\section*{A wrong attempt at the cubic splitting of $L=3$}

\textbf{Lecturer.} The attempt we begin with is wrong: it contains one faulty line and ends in a false spectrum. A tilde will mark the operators and energies that carry an error. We stay within one orbital multiplet with $L=3$, treat the crystal field to first order, and leave out spin--orbit coupling and mixing with other multiplets. Angular momenta are measured in units of $\hbar$, and $X=L(L+1)=12$. The axes $x$, $y$, $z$ lie along the fourfold axes of the cube. The states $|m\rangle$ are eigenstates of $L_z$ with the Condon--Shortley phases,
\begin{equation}
L_\pm|m\rangle=\sqrt{X-m(m\pm1)}\;|m\pm1\rangle ,\qquad L_\pm=L_x\pm iL_y .
\label{eq:ladder}
\end{equation}
The cubic field is
\begin{equation}
H=B_4\left(O_4^0+5\,O_4^4\right)+B_6\left(O_6^0-21\,O_6^4\right),
\label{eq:H}
\end{equation}
where the $O_k^q$ are Stevens operators and $B_4$, $B_6$ are real energies. We abbreviate $b_4=60B_4$ and $b_6=180B_6$. Degeneracies count orbital states, without spin.

\textbf{Student.} My aim was the ${}^4F$ term of Cr$^{3+}$ in MgO, for which I took $B_6=0$ and $B_4>0$. For the operators of rank four I wrote
\begin{equation}
O_4^0=35L_z^4-(30X-25)L_z^2+3X^2-6X
\label{eq:O40}
\end{equation}
and
\begin{equation}
\tilde O_4^4=L_+^4+L_-^4 .
\label{eq:bad}
\end{equation}
The first is diagonal, with the elements
\begin{equation}
\langle m|O_4^0|m\rangle=60\times(6,\;1,\;-7,\;3)\quad\text{for}\quad |m|=0,\;1,\;2,\;3 .
\label{eq:diag4}
\end{equation}
The second changes $m$ by four, so it connects $2$ with $-2$, $3$ with $-1$, and $-3$ with $1$. Four steps of Eq.~\eqref{eq:ladder} give
\begin{equation}
\begin{aligned}
\langle2|L_+^4|{-2}\rangle&=\sqrt{10\cdot12\cdot12\cdot10}=120,\\
\langle3|L_+^4|{-1}\rangle=\langle1|L_+^4|{-3}\rangle&=\sqrt{12\cdot12\cdot10\cdot6}=24\sqrt{15}.
\end{aligned}
\label{eq:four}
\end{equation}
The matrix of $\tilde H=B_4(O_4^0+5\tilde O_4^4)$ therefore falls into four blocks. The state $|0\rangle$ stands alone, with energy $6b_4$. In the basis $(|2\rangle,|{-2}\rangle)$, and in either of the bases $(|3\rangle,|{-1}\rangle)$ and $(|{-3}\rangle,|1\rangle)$, I get respectively
\begin{equation}
\tilde H_{2}=b_4\begin{pmatrix}-7&10\\10&-7\end{pmatrix},\qquad
\tilde H_{31}=b_4\begin{pmatrix}3&2\sqrt{15}\\2\sqrt{15}&1\end{pmatrix}.
\label{eq:badblocks}
\end{equation}
The first has the eigenvalues $(-7\pm10)b_4$. The characteristic equation of the second is $(\tilde E/b_4-2)^2=61$, and each of its roots occurs twice because the block does. With the degeneracies in square brackets, my answer is
\begin{equation}
\frac{\tilde E}{b_4}=-17\;[1],\quad 2-\sqrt{61}\;[2],\quad 3\;[1],\quad 6\;[1],\quad 2+\sqrt{61}\;[2]\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\section*{The symptom}

\textbf{Student.} I did check it. The matrix is Hermitian, and the weighted sum of the levels is $-17+3+6+2\cdot4=0$, so the centre of gravity has not moved. Why should I distrust it?

\textbf{Lecturer.} The trace is the sum of the diagonal elements, and every real multiple of $L_+^4+L_-^4$ is Hermitian. Both checks would be passed whatever real factor stood in front of that operator. Count the degeneracies instead. Inversion multiplies all states of the multiplet by the same sign, so it suffices to use the group $O$ of the 24 proper rotations of the cube. A rotation through $\theta$ has the character
\begin{equation}
\chi(\theta)=\sum_{m=-3}^{3}e^{-im\theta}=1+2\cos\theta+2\cos2\theta+2\cos3\theta .
\end{equation}
Compare its values with three rows of the character table of $O$, in which $C_2$ is a half turn about a fourfold axis and $C_2'$ one about a face diagonal:
\begin{center}
\begin{tabular}{lrrrrr}
\hline
 & $E$ & $8C_3$ & $3C_2$ & $6C_4$ & $6C_2'$\\
\hline
$L=3$ & $7$ & $1$ & $-1$ & $-1$ & $-1$\\
$A_2$ & $1$ & $1$ & $1$ & $-1$ & $-1$\\
$T_1$ & $3$ & $0$ & $-1$ & $1$ & $-1$\\
$T_2$ & $3$ & $0$ & $-1$ & $-1$ & $1$\\
\hline
\end{tabular}
\end{center}
The first row is the sum of the other three, so the multiplet decomposes as
\begin{equation}
D^{(3)}=A_2\oplus T_1\oplus T_2 .
\label{eq:decomp}
\end{equation}
By Schur's lemma an operator that commutes with all the rotations of the cube is a constant on each of these three subspaces. It has at most three distinct eigenvalues, belonging to one singlet and two triplets. You have five levels and no triplet. That is the symptom.

\textbf{Student.} Could a strong enough field not pull the triplets apart?

\textbf{Lecturer.} The strength does not enter Schur's lemma. A special ratio of $B_4$ to $B_6$ can make two levels coincide, but no choice of the two can split one. Besides, all your energies are proportional to $b_4$, so your five levels are there at any nonzero strength.

\textbf{Student.} Three singlets and two doublets are what a tetragonal site would give. Perhaps I have found a distortion.

\textbf{Lecturer.} Equation~\eqref{eq:H} contains no distortion, so you have introduced one. A quarter turn about $z$ multiplies $|m\rangle$ by $(-i)^m$, which is the same for $m$ and $m\pm4$; it therefore commutes with $\tilde H$. A half turn about $x$ sends $|m\rangle$ to $|{-m}\rangle$, up to a sign common to all $m$, and leaves your matrix unchanged as well. These two rotations generate the tetragonal group $D_4$, in which each cubic triplet becomes a singlet and a doublet. Your operator has kept that symmetry and lost the equivalence of $z$ with $x$ and $y$. We must look for the line that fixes the weight of the $z$ direction against the other two.

\section*{The faulty line}

\textbf{Student.} That would be the 5 in Eq.~\eqref{eq:H}, and I copied it correctly.

\textbf{Lecturer.} The 5 belongs to a particular normalisation of $O_4^4$. With $r^2=x^2+y^2+z^2$, expand the cubic harmonic polynomial of rank four about the $z$ axis:
\begin{equation}
\begin{aligned}
20\left(x^4+y^4+z^4\right)-12r^4
={}&35z^4-30z^2r^2+3r^4\\
&+5\cdot\tfrac12\left[(x+iy)^4+(x-iy)^4\right].
\end{aligned}
\label{eq:poly}
\end{equation}
The 5 multiplies the real part of $(x+iy)^4$, and a real part is half the sum of a number and its conjugate. By the Wigner--Eckart theorem, within one multiplet such a polynomial, summed over the electrons, may be replaced by an operator: put $L_x$, $L_y$, $L_z$ for $x$, $y$, $z$ and average each product over the orders of its factors. The constant of proportionality is common to all harmonic polynomials of the same rank and goes into $B_4$. The first line on the right becomes Eq.~\eqref{eq:O40}, and $(x\pm iy)^4$ becomes $L_\pm^4$. Hence
\begin{equation}
O_4^4=\tfrac12\left(L_+^4+L_-^4\right).
\label{eq:O44}
\end{equation}
The faulty line is Eq.~\eqref{eq:bad}, which lacks the factor $\tfrac12$. The steps after it are correct operations on the wrong operator.

\textbf{Student.} A factor in a definition is a convention. Why can I not absorb it in $B_4$?

\textbf{Lecturer.} Because $B_4$ multiplies both operators, and you have doubled one of them. You may keep your definition if you also replace the 5 by $\tfrac52$. Keeping the 5 gives, for $B_6=0$,
\begin{equation}
\tilde H=H+5B_4O_4^4 ,
\label{eq:extra}
\end{equation}
and the extra term is the tetragonal field. You can see it without any matrix. The right side of Eq.~\eqref{eq:poly} equals 8 at the point $(0,0,1)$ and $3+5=8$ at $(1,0,0)$. Without the half it is still 8 at the first point, but $3+10=13$ at the second, although a rotation of the cube carries one point into the other.

\textbf{Student.} That is a statement about polynomials. The components of $\mathbf L$ do not commute, so is the operator with the half really cubic?

\textbf{Lecturer.} Multiplying out the $7\times7$ matrices of Eq.~\eqref{eq:ladder} gives
\begin{equation}
O_4^0+5\,O_4^4=20\left(L_x^4+L_y^4+L_z^4\right)-4X(3X-1).
\label{eq:cubic}
\end{equation}
A rotation of the cube permutes $L_x$, $L_y$, $L_z$ and may change their signs. The right side is unchanged by it.

\section*{The companion slip at rank six}

\textbf{Lecturer.} For general $B_6$ we need two more operators. The diagonal one is
\begin{equation}
\begin{aligned}
O_6^0={}&231L_z^6-(315X-735)L_z^4+(105X^2-525X+294)L_z^2\\
&-5X^3+40X^2-60X ,
\end{aligned}
\end{equation}
with the elements
\begin{equation}
\langle m|O_6^0|m\rangle=180\times(-20,\;15,\;-6,\;1)\quad\text{for}\quad|m|=0,\;1,\;2,\;3 .
\label{eq:diag6}
\end{equation}
The other is built from $L_+^4+L_-^4$ and the factor $g(L_z)=11L_z^2-X-38$.

\textbf{Student.} Then this time I keep the half and write
\begin{equation}
\tilde O_6^4=\tfrac12\,g(L_z)\left(L_+^4+L_-^4\right)\qquad\text{(wrong)}.
\label{eq:bad6}
\end{equation}
What can be wrong with that product?

\textbf{Lecturer.} Its factors do not commute. Standing on the left, $g$ is evaluated at the final value of $m$, and $g(\pm3)=49$ while $g(\pm1)=-39$. The element from $|{-1}\rangle$ to $|3\rangle$ and the element back have opposite signs. For $B_4=0$ your block would be
\begin{equation}
b_6\begin{pmatrix}1&-\tfrac75\cdot49\sqrt{15}\\ \tfrac75\cdot39\sqrt{15}&15\end{pmatrix},
\end{equation}
which is not Hermitian and has the complex eigenvalues $(8\pm 237\,i)\,b_6$. The block of $m=\pm2$ gives no warning, since $g(2)=g(-2)=-6$. The Stevens operator is the symmetrised product
\begin{equation}
O_6^4=\tfrac14\left[g(L_z)\left(L_+^4+L_-^4\right)+\left(L_+^4+L_-^4\right)g(L_z)\right].
\label{eq:O64}
\end{equation}
One half in the $\tfrac14$ takes the real part, and the other averages the two orders. Each element of $O_6^4$ is thus the element of $O_4^4$ times the mean of $g$ over the two states. That mean is $-6$ for the pair $(2,-2)$ and $5$ for the pairs $(3,-1)$ and $(-3,1)$.

\section*{The mended derivation}

\textbf{Student.} Then Eqs.~\eqref{eq:four}, \eqref{eq:O44} and \eqref{eq:O64} give me
\begin{equation}
\begin{aligned}
\langle2|O_4^4|{-2}\rangle&=60, &\qquad \langle3|O_4^4|{-1}\rangle&=12\sqrt{15},\\
\langle2|O_6^4|{-2}\rangle&=-6\cdot60, &\qquad \langle3|O_6^4|{-1}\rangle&=60\sqrt{15}.
\end{aligned}
\end{equation}
I take the diagonal elements from Eqs.~\eqref{eq:diag4} and \eqref{eq:diag6}. The state $|0\rangle$ has the energy $6b_4-20b_6$. The block of $m=\pm2$ is
\begin{equation}
H_2=\begin{pmatrix}-7b_4-6b_6&5b_4+42b_6\\5b_4+42b_6&-7b_4-6b_6\end{pmatrix}.
\label{eq:H2}
\end{equation}
Its antisymmetric eigenvector has the energy $-12b_4-48b_6$, and its symmetric one has $-2b_4+36b_6$. The block that occurs twice is
\begin{equation}
H_{31}=\begin{pmatrix}3b_4+b_6&\sqrt{15}\,(b_4-7b_6)\\ \sqrt{15}\,(b_4-7b_6)&b_4+15b_6\end{pmatrix}.
\label{eq:H31}
\end{equation}
Its diagonal elements differ, so I expect a square root of a quadratic form in $b_4$ and $b_6$. How can that match the linear energies of the other blocks, as it must if there are to be triplets?

\textbf{Lecturer.} Subtract the mean of the diagonal elements. What remains contains the two parameters in a single combination:
\begin{equation}
H_{31}=(2b_4+8b_6)\,\mathbf 1+(b_4-7b_6)\,N,\qquad
N=\begin{pmatrix}1&\sqrt{15}\\ \sqrt{15}&-1\end{pmatrix}.
\end{equation}
The matrix $N$ is traceless and $N^2=16\cdot\mathbf 1$, so its eigenvalues are $+4$ and $-4$. The eigenvectors are proportional to $(\sqrt5,\sqrt3)$ and $(\sqrt3,-\sqrt5)$. The first has the energy $6b_4-20b_6$ and joins $|0\rangle$; the second has $-2b_4+36b_6$ and joins the symmetric combination of $|2\rangle$ and $|{-2}\rangle$. Since the block occurs twice, both triplets are complete.

\textbf{Student.} The degeneracy does not tell me which triplet is $T_1$.

\textbf{Lecturer.} The quarter turn about $z$ does. In each triplet the two states from the blocks $H_{31}$ acquire the factors $i$ and $-i$, which cancel in the character. The third state contributes $+1$ if it is $|0\rangle$ and $-1$ if it is made of $|{\pm2}\rangle$. By the column $6C_4$ of the table, the triplet containing $|0\rangle$ is $T_1$ and the other is $T_2$. The remaining singlet is $A_2$. The result is
\begin{equation}
\begin{aligned}
E(A_2)&=-12b_4-48b_6=-720\,B_4-8640\,B_6,\\
E(T_2)&=-2b_4+36b_6=-120\,B_4+6480\,B_6,\\
E(T_1)&=6b_4-20b_6=360\,B_4-3600\,B_6,
\end{aligned}
\label{eq:result}
\end{equation}
with the normalised states
\begin{equation}
\begin{aligned}
A_2:&\quad \tfrac1{\sqrt2}\left(|2\rangle-|{-2}\rangle\right),\\
T_2:&\quad \tfrac1{\sqrt2}\left(|2\rangle+|{-2}\rangle\right),\qquad \sqrt{\tfrac38}\,|{\pm3}\rangle-\sqrt{\tfrac58}\,|{\mp1}\rangle,\\
T_1:&\quad |0\rangle,\qquad \sqrt{\tfrac58}\,|{\pm3}\rangle+\sqrt{\tfrac38}\,|{\mp1}\rangle .
\end{aligned}
\label{eq:states}
\end{equation}
The sum $E(A_2)+3E(T_2)+3E(T_1)$ vanishes for each rank separately. For $B_6=0$ the energies of $A_2$, $T_2$ and $T_1$ stand in the pattern $-12:-2:+6$.

\textbf{Student.} Neither $B_4$ nor $B_6$ appears in the states. Is that an accident of these numbers?

\textbf{Lecturer.} It follows from Eq.~\eqref{eq:decomp}. Each irreducible representation occurs once, so a cubic operator has no second subspace of the same symmetry with which to mix it. The three subspaces are fixed by the group. Within each triplet the three states in Eq.~\eqref{eq:states} have different eigenvalues under the quarter turn about $z$, which fixes them up to phases. The energies are expectation values of Eq.~\eqref{eq:H} in fixed states, and that is why they are linear in $B_4$ and $B_6$.

\section*{The size of the error for Cr$^{3+}$ in MgO}

\textbf{Student.} I still have to justify $B_6=0$, and I need a scale for $B_4$.

\textbf{Lecturer.} We model Cr$^{3+}$ as a $d^3$ ion in Russell--Saunders coupling on an undistorted cation site of MgO. In the rock-salt structure (as listed by Miglio, 2020) that site is octahedral. Let a one-electron field $h$ put the two $e$ orbitals at $3\Delta/5$ and the three $t_2$ orbitals at $-2\Delta/5$, with an assumed splitting $\Delta=2$~eV. The energies that follow belong to this model, taken to first order within ${}^4F$, and are not measured properties of the crystal.

The $d$ orbital with $m_l=0$ is of type $e$, and those with $m_l=\pm1$ are of type $t_2$. The symmetric combination of $m_l=\pm2$ is $e$ and the antisymmetric one is $t_2$. Therefore
\begin{equation}
h_{0,0}=\tfrac35\Delta,\qquad h_{\pm1,\pm1}=-\tfrac25\Delta,\qquad h_{\pm2,\pm2}=\tfrac1{10}\Delta,\qquad h_{2,-2}=\tfrac12\Delta .
\end{equation}
With all three spins parallel, the electrons occupy three different orbitals. There is one way to reach $m=3$, the determinant with $m_l=2,1,0$, and one way to reach $m=2$, the determinant with $m_l=2,1,-1$. These are the states $|3\rangle$ and $|2\rangle$ of ${}^4F$. Add their one-electron diagonal elements and compare with Eqs.~\eqref{eq:H31} and \eqref{eq:H2}:
\begin{equation}
3b_4+b_6=\tfrac3{10}\Delta,\qquad -7b_4-6b_6=-\tfrac7{10}\Delta .
\end{equation}
The solution is $b_6=0$ and $b_4=\Delta/10$. The first agrees with the triangle rule, by which an operator of rank six has no elements between orbitals with $l=2$. The second gives $b_4=0.200$~eV and $B_4=3.33$~meV.

\textbf{Student.} You used diagonal elements, which my slip does not touch. Do the determinants also decide between my off-diagonal element and yours?

\textbf{Lecturer.} They do. The state $|{-2}\rangle$ is, up to a phase, the determinant with $m_l=-2,1,-1$, which differs from that of $|2\rangle$ in one orbital. By the Slater--Condon rules the element between them has the magnitude $h_{2,-2}=\Delta/2=5b_4$. This is the value in Eq.~\eqref{eq:H2}, whereas Eq.~\eqref{eq:badblocks} has $10b_4$.

To pair each false level with its parent, set $B_6=0$ and replace $O_4^4$ by $\lambda O_4^4$. The blocks then give
\begin{equation}
\frac{E(\lambda)}{b_4}=-7\pm5\lambda,\qquad 6,\qquad 2\pm\sqrt{1+15\lambda^2}.
\end{equation}
Following each branch from the cubic field at $\lambda=1$ to your attempt at $\lambda=2$ gives these energies, measured from the centre of gravity:
\begin{center}
\begin{tabular}{llrrr}
\hline
Parent & Branch at $\lambda=2$ & $E$ (eV) & $\tilde E$ (eV) & $\tilde E-E$ (eV)\\
\hline
$A_2$ & singlet, $-17b_4$ & $-2.40$ & $-3.40$ & $-1.00$\\
$T_2$ & doublet, $(2-\sqrt{61})b_4$ & $-0.40$ & $-1.16$ & $-0.76$\\
$T_2$ & singlet, $3b_4$ & $-0.40$ & $0.60$ & $1.00$\\
$T_1$ & singlet, $6b_4$ & $1.20$ & $1.20$ & $0$\\
$T_1$ & doublet, $(2+\sqrt{61})b_4$ & $1.20$ & $1.96$ & $0.76$\\
\hline
\end{tabular}
\end{center}
The slip splits $T_2$ by $(1+\sqrt{61})b_4=1.76$~eV and $T_1$ by $(\sqrt{61}-4)b_4=0.762$~eV, where both splittings should be zero. The correct excitation energies from $A_2$ are $10b_4=\Delta$ and $18b_4=3.60$~eV. Your lowest excitation is $(19-\sqrt{61})b_4=2.24$~eV, too large by $11.9$\,\%. Your total width is $(19+\sqrt{61})b_4=5.36$~eV, too large by $48.9$\,\%. The gap between the two combinations of $|{\pm2}\rangle$ is doubled, from $10b_4$ to $20b_4$.

The singlets and doublets join into two triplets only at the cubic value $\lambda=1$, as the figure shows by following the excitation energies from the $A_2$ branch against $\lambda$, for $B_6=0$ and $b_4=0.200$ eV. There the triplets lie at 2 eV and 3.60 eV; at your $\lambda=2$ they have opened into four levels between 2.24 eV and 5.36 eV. The $T_2$ doublet moves least, so your lowest excitation understates the damage.

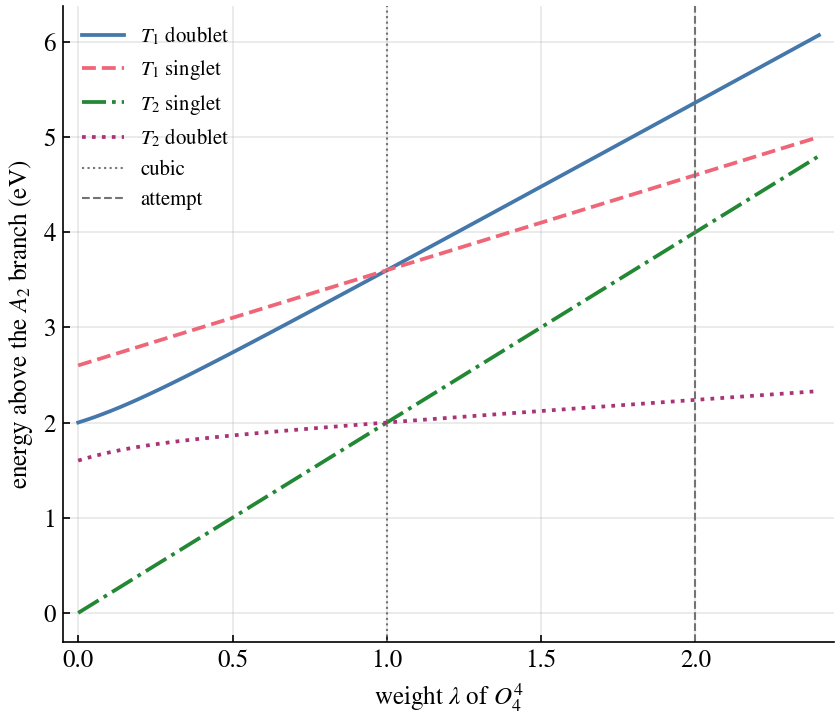

\textbf{Student.} If I treated $B_4$ as adjustable, I could make the lowest excitation come out right. Would that not repair most of the damage?

\textbf{Lecturer.} You would obtain $\tilde b_4=\Delta/(19-\sqrt{61})=0.179$~eV, too small by $10.6$\,\%, and $T_2$ would still be split by $1.57$~eV. A change of scale leaves ratios alone: your highest excitation is $2.40$ times your lowest, where the model requires $9/5$. It also leaves the eigenvectors alone. In the upper doublet of Eq.~\eqref{eq:badblocks} the weight of $|{\pm3}\rangle$ is $\tfrac12(1+1/\sqrt{61})=0.564$, where cubic symmetry requires $5/8$.

\textbf{Student.} And how much does the missing symmetrisation cost here?

\textbf{Lecturer.} Nothing, because Eq.~\eqref{eq:bad6} is multiplied by $B_6=0$. For the same reason a correct result for this ${}^4F$ term does not test $O_6^4$, and the two ranks have to be checked separately. With $B_6=0$ the levels $A_2$, $T_2$, $T_1$ must lie at $-12$, $-2$, $6$ in units of $b_4$. With $B_4=0$ they must lie at $-48$, $36$, $-20$ in units of $b_6$. In both cases the degeneracies must be $1$, $3$, $3$.